# How spin–orbit coupling weakens a p-electron bond: the two-level model

A bond to a p electron gains energy by pointing one p orbital at the partner. Spin–orbit coupling favours a different state, in which all three p orbitals are mixed. The bond energy therefore depends on two energies, the bonding energy $\Delta$ and the spin–orbit parameter $\zeta$. This tutorial derives that dependence and evaluates it for a model of indium monohydride, InH.

## 1. Premises and conventions

The derivation rests on four premises.

1. The heavy atom is represented by one p electron outside closed shells. Its three orbitals share one radial function, and mixing with other shells is left out.
2. Spin–orbit coupling acts as $H_{\rm so}=\zeta\,\mathbf l\cdot\mathbf s$ with $\zeta>0$. The parameter $\zeta$ has the same value in the free atom and in the molecule.
3. The partner atom lies on the $z$ axis. Without spin–orbit coupling, bonding lowers the $\sigma$ component ($m=0$) by $\Delta>0$ and leaves the $\pi$ components ($m=\pm1$) at their atomic energy.
4. The binding energy $D$ is the lowest energy of the separated atoms minus the lowest electronic energy of the molecule at its fixed bond length. Vibrational energy is not included.

The operators $\mathbf l$ and $\mathbf s$ are in units of $\hbar$. The zero of energy is the separated-atom energy without spin–orbit coupling. A state $|m\uparrow\rangle$ or $|m\downarrow\rangle$ has orbital projection $m$ and spin projection $+\tfrac12$ or $-\tfrac12$. The phases are those for which the ladder operators have positive matrix elements, so that $l_\pm|0\rangle=\sqrt2\,|{\pm1}\rangle$.

## 2. The free atom sets the reference

With $\mathbf j=\mathbf l+\mathbf s$, squaring gives

$$\mathbf l\cdot\mathbf s=\tfrac12\left[j(j+1)-l(l+1)-s(s+1)\right].$$

For $l=1$ and $s=\tfrac12$ the two possible values of $j$ give

$$E_{j=1/2}=-\zeta,\qquad E_{j=3/2}=+\tfrac12\zeta .$$

The lowest atomic level thus lies at $-\zeta$. By premise 4,

$$D=-\zeta-E_{\rm mol},$$

where $E_{\rm mol}$ is the lowest molecular energy. The atom has a stabilization $\zeta$ before any bond forms, and the molecule must exceed it in order to be bound.

## 3. The two-by-two matrix

Write the spin–orbit operator with ladder operators:

$$\mathbf l\cdot\mathbf s=l_zs_z+\tfrac12\left(l_+s_-+l_-s_+\right).$$

This operator conserves $\omega=m+m_s$. The bonding term is diagonal in $m$ and independent of spin in the one-electron picture, so it conserves $\omega$ too. For $\omega=+\tfrac12$ there are two states, $|0\uparrow\rangle$ and $|1\downarrow\rangle$. Acting on them gives

$$\mathbf l\cdot\mathbf s\,|0\uparrow\rangle=\tfrac1{\sqrt2}|1\downarrow\rangle,$$

$$\mathbf l\cdot\mathbf s\,|1\downarrow\rangle=-\tfrac12|1\downarrow\rangle+\tfrac1{\sqrt2}|0\uparrow\rangle .$$

In the first line $l_zs_z$ gives zero because $m=0$. In the second it gives $1\times(-\tfrac12)$. The factor $1/\sqrt2$ is half of the ladder element $\sqrt2$.

Adding $-\Delta$ for the $\sigma$ state yields, in the order $|0\uparrow\rangle,|1\downarrow\rangle$,

$$H=\begin{pmatrix}-\Delta&\zeta/\sqrt2\\ \zeta/\sqrt2&-\zeta/2\end{pmatrix}.$$

Reversing all projections gives the same matrix for $\omega=-\tfrac12$. The states with $\omega=\pm\tfrac32$ are pure $\pi$ states at $+\zeta/2$. The lowest eigenvalue of $H$ cannot exceed its diagonal element $-\zeta/2$, so the one-electron ground state has $|\omega|=\tfrac12$.

## 4. The same matrix for an electron-pair bond

In InH the p electron is paired with the hydrogen electron, so the hydrogen spin must be included. Let $|m\,s;s'\rangle$ denote a structure with the p electron in $|m\,s\rangle$ and the hydrogen spin $s'$. Three orbitals and two spins give twelve structures, which are taken as orthonormal. For the pair bond, premise 3 is made specific: the lowering $\Delta$ applies to the singlet $\sigma$ structure, and the other eleven independent combinations are unshifted. Overlap and exchange enter through $\Delta$.

The singlet $\sigma$ structure is

$$|a\rangle=\tfrac1{\sqrt2}\left(|0\uparrow;\downarrow\rangle-|0\downarrow;\uparrow\rangle\right).$$

Spin–orbit coupling acts on the p electron and leaves the hydrogen spin unchanged. The results of Section 3 and their spin-reversed forms give

$$\mathbf l\cdot\mathbf s\,|a\rangle=\tfrac1{\sqrt2}|b\rangle,\qquad |b\rangle=\tfrac1{\sqrt2}\left(|1\downarrow;\downarrow\rangle-|{-1}\uparrow;\uparrow\rangle\right).$$

A second application gives

$$\mathbf l\cdot\mathbf s\,|b\rangle=-\tfrac12|b\rangle+\tfrac1{\sqrt2}|a\rangle .$$

The pair $|a\rangle,|b\rangle$ is closed under the Hamiltonian, and its matrix is the same $H$. The p electron has $|\omega|=\tfrac12$ in every term, while the total projection including the hydrogen spin is zero.

The Hamiltonian is Hermitian, so the ten-dimensional space orthogonal to this pair is closed as well. The bonding term vanishes there, and the energies are the atomic values $-\zeta$ and $+\zeta/2$. The molecular ground state therefore comes from $H$ whenever the lower eigenvalue of $H$ lies below $-\zeta$. Section 6 proves that it does for every $\Delta>0$.

## 5. Eigenvalues and binding energy

The condition $\det(H-E)=0$ reads

$$(-\Delta-E)\left(-\tfrac{\zeta}{2}-E\right)-\tfrac{\zeta^2}{2}=0 .$$

Multiplying out gives

$$E^2+\left(\Delta+\tfrac{\zeta}{2}\right)E+\tfrac{\Delta\zeta}{2}-\tfrac{\zeta^2}{2}=0 .$$

The discriminant is

$$\left(\Delta+\tfrac{\zeta}{2}\right)^2-2\Delta\zeta+2\zeta^2=\left(\Delta-\tfrac{\zeta}{2}\right)^2+2\zeta^2 .$$

Define the separation of the diagonal elements and the separation of the eigenvalues by

$$\delta=\Delta-\tfrac{\zeta}{2},\qquad R=\sqrt{\delta^2+2\zeta^2}.$$

The eigenvalues are then

$$E_\pm=-\tfrac12\left(\Delta+\tfrac{\zeta}{2}\right)\pm\tfrac12R .$$

Inserting $E_{\rm mol}=E_-$ into the definition of $D$ gives the main result:

$$\boxed{D=-\zeta+\frac{\Delta+\zeta/2}{2}+\sqrt{\frac{(\Delta-\zeta/2)^2}{4}+\frac{\zeta^2}{2}}}$$

An equivalent short form is

$$D=\tfrac12\left(\Delta-\tfrac32\zeta+R\right).$$

At $\Delta=0$ one has $R=\tfrac32\zeta$ and $D=0$, as the separated-atom reference requires.

## 6. Proof that the bond is bound but weakened

First consider the sign of $D$. Expanding the squares gives

$$R^2-\left(\tfrac32\zeta-\Delta\right)^2=2\Delta\zeta>0 .$$

Hence $R>\left|\tfrac32\zeta-\Delta\right|$, and the short form gives $D>0$. This is equivalent to $E_-<-\zeta$, which completes the ground-state argument of Section 4.

Next define the bond weakening $L=\Delta-D$. Without spin–orbit coupling the binding energy is $\Delta$, so $L$ is the energy lost through the coupling. From the short form,

$$L=\tfrac12\left(\Delta+\tfrac32\zeta-R\right).$$

Multiply and divide by $\Delta+\tfrac32\zeta+R$. Since $(\Delta+\tfrac32\zeta)^2-R^2=4\Delta\zeta$,

$$L=\frac{2\Delta\zeta}{\Delta+\tfrac32\zeta+R}>0 .$$

The coupling thus weakens the bond for every positive $\Delta$ and $\zeta$.

The weakening also has an upper bound. Rearranging the short form gives

$$D=\Delta-\zeta+\varepsilon,\qquad \varepsilon=\tfrac12(R-\delta)=\frac{\zeta^2}{R+\delta}.$$

The last step uses $R^2-\delta^2=2\zeta^2$. Since $R>|\delta|$, the energy $\varepsilon$ is positive, and therefore $L=\zeta-\varepsilon<\zeta$. The bond forfeits the atomic stabilization $\zeta$ and recovers the part $\varepsilon$ by mixing $\pi$ character into the molecular ground state.

## 7. Mixing angle and orbital character

The matrix is real and symmetric, so its lower eigenvector can be chosen real. Write it as

$$|-\rangle=\cos\theta\,|\sigma\rangle-\sin\theta\,|\pi\rangle .$$

Here $|\sigma\rangle,|\pi\rangle$ stand for $|0\uparrow\rangle,|1\downarrow\rangle$ or for $|a\rangle,|b\rangle$. The energy of this trial vector is

$$E(\theta)=-\Delta\cos^2\theta-\tfrac{\zeta}{2}\sin^2\theta-\sqrt2\,\zeta\sin\theta\cos\theta .$$

Double-angle formulas turn it into

$$E(\theta)=-\tfrac12\left(\Delta+\tfrac{\zeta}{2}\right)-\tfrac12\left(\delta\cos2\theta+\sqrt2\,\zeta\sin2\theta\right).$$

The last bracket has the maximum $R$, reached when

$$\cos2\theta=\frac{\delta}{R},\qquad \sin2\theta=\frac{\sqrt2\,\zeta}{R}.$$

Division gives the mixing angle:

$$\boxed{\tan2\theta=\frac{\sqrt2\,\zeta}{\Delta-\zeta/2},\qquad 0<2\theta<\pi}$$

The range follows from $\sin2\theta>0$. It fixes the branch when $\Delta<\zeta/2$, where the tangent is negative and $2\theta$ exceeds $\pi/2$. At $\Delta=\zeta/2$ the angle is $2\theta=\pi/2$.

The weight of the $\sigma$ component is

$$w_\sigma=\cos^2\theta=\tfrac12\left(1+\frac{\delta}{R}\right).$$

Differentiating the short form at constant $\zeta$ gives

$$\frac{\partial D}{\partial\Delta}=\tfrac12\left(1+\frac{\delta}{R}\right)=w_\sigma .$$

A small increase of the bonding energy $\Delta$ therefore raises $D$ by that increase times the $\sigma$ weight. A second differentiation gives $\partial^2D/\partial\Delta^2=\zeta^2/R^3>0$, so the $\sigma$ weight grows with $\Delta$.

The weakening can now be divided into two parts. The molecular energy is the sum of the bonding term $-\Delta w_\sigma$ and the spin–orbit expectation value $\langle H_{\rm so}\rangle$. Hence

$$\langle H_{\rm so}\rangle=E_-+\Delta w_\sigma,$$

$$L=\Delta(1-w_\sigma)+\left(\zeta+\langle H_{\rm so}\rangle\right).$$

The first part is bonding energy lost to $\pi$ admixture. The second is spin–orbit stabilization lost on going from atom to molecule. Neither part is negative, because $w_\sigma\le1$ and the lowest eigenvalue of $H_{\rm so}$ is $-\zeta$.

## 8. The two limits

**Strong bond, $\Delta\gg\zeta$.** Start from $\varepsilon=\zeta^2/(R+\delta)$. To first order in $\zeta/\Delta$, both $R$ and $\delta$ equal $\Delta-\zeta/2$, because the term $2\zeta^2$ under the root contributes at second order. Hence

$$\varepsilon=\frac{\zeta^2}{2\Delta-\zeta+\cdots}=\frac{\zeta^2}{2\Delta}+\frac{\zeta^3}{4\Delta^2}+\cdots,$$

and the binding energy becomes

$$D=\Delta-\zeta+\frac{\zeta^2}{2\Delta}+\frac{\zeta^3}{4\Delta^2}+\cdots .$$

The leading weakening is the full atomic stabilization $\zeta$. The $\sigma$ weight tends to 1.

**Strong spin–orbit coupling, $\zeta\gg\Delta$.** Let $u=\Delta/\zeta$. Then

$$R=\tfrac32\zeta\sqrt{1-\tfrac49u+\tfrac49u^2}.$$

Using $\sqrt{1+y}=1+\tfrac12y-\tfrac18y^2+\cdots$ and collecting terms through $u^2$,

$$R=\tfrac32\zeta-\tfrac13\Delta+\frac{8\Delta^2}{27\zeta}+\cdots .$$

The short form then gives

$$D=\frac{\Delta}{3}+\frac{4\Delta^2}{27\zeta}+\cdots .$$

The factor $\tfrac13$ is the $\sigma$ weight of the atomic $j=\tfrac12$ state: at $\Delta=0$, $\delta/R=-\tfrac13$ and $w_\sigma=\tfrac13$. In this limit the bond acts on the atomic state without reshaping it at leading order.

How does the binding energy pass from one limit to the other as the bond strengthens? The figure shows $D/\zeta$ from the full two-level result against $\Delta/\zeta$, together with the leading terms $\Delta/3$ and $\Delta-\zeta$ of the two limits. The full curve leaves the first line smoothly and approaches the second from above, staying above both where they cross at $\Delta=\tfrac32\zeta$.

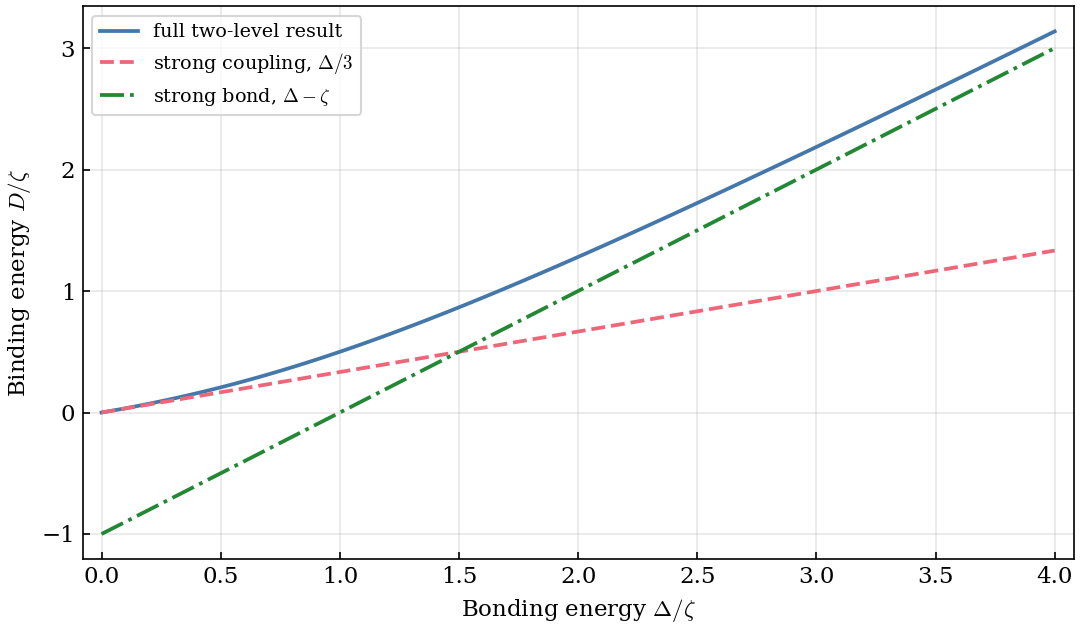

## 9. Numerical illustration: a model of InH

Take a model InH molecule with an assumed spin–orbit parameter $\zeta=$ 1475 $\mathrm{cm^{-1}}$ and an assumed bonding energy $\Delta=$ 20000 $\mathrm{cm^{-1}}$. Energies are quoted as wavenumbers, $E/(hc)$. The formulas are homogeneous in energy, so wavenumbers can be inserted directly.

| Step | Formula | Value |
|---|---|---|
| Diagonal separation | $\delta=\Delta-\zeta/2$ | 19262.5 $\mathrm{cm^{-1}}$ |
| Eigenvalue separation | $R=\sqrt{\delta^2+2\zeta^2}$ | 19375.1 $\mathrm{cm^{-1}}$ |
| Molecular ground level | $E_-=-\tfrac12(\Delta+\zeta/2)-\tfrac12R$ | -20056.3 $\mathrm{cm^{-1}}$ |
| Binding energy | $D=-\zeta-E_-$ | 18581.3 $\mathrm{cm^{-1}}$ |
| Bond weakening | $L=\Delta-D$ | 1418.7 $\mathrm{cm^{-1}}$ |
| Mixing angle | $\theta=\tfrac12\arccos(\delta/R)$ | 3.09 degrees |
| $\sigma$ weight | $w_\sigma=\cos^2\theta$ | 0.9971 |

In electronvolts, multiplication by $hc$ gives $\Delta=$ 2.480 eV, $D=$ 2.304 eV and $L=$ 0.176 eV. Spin–orbit coupling removes 7.09 percent of the model's bonding energy.

The two parts of the weakening from Section 7 are $\Delta(1-w_\sigma)=$ 58.1 $\mathrm{cm^{-1}}$ and $\zeta+\langle H_{\rm so}\rangle=$ 1360.6 $\mathrm{cm^{-1}}$. The second part is the larger, so most of the weakening in this model is lost atomic spin–orbit stabilization.

The strong-bond expression $\Delta-\zeta+\zeta^2/(2\Delta)$ gives 18579.4 $\mathrm{cm^{-1}}$, which is 1.9 $\mathrm{cm^{-1}}$ below the full two-level result.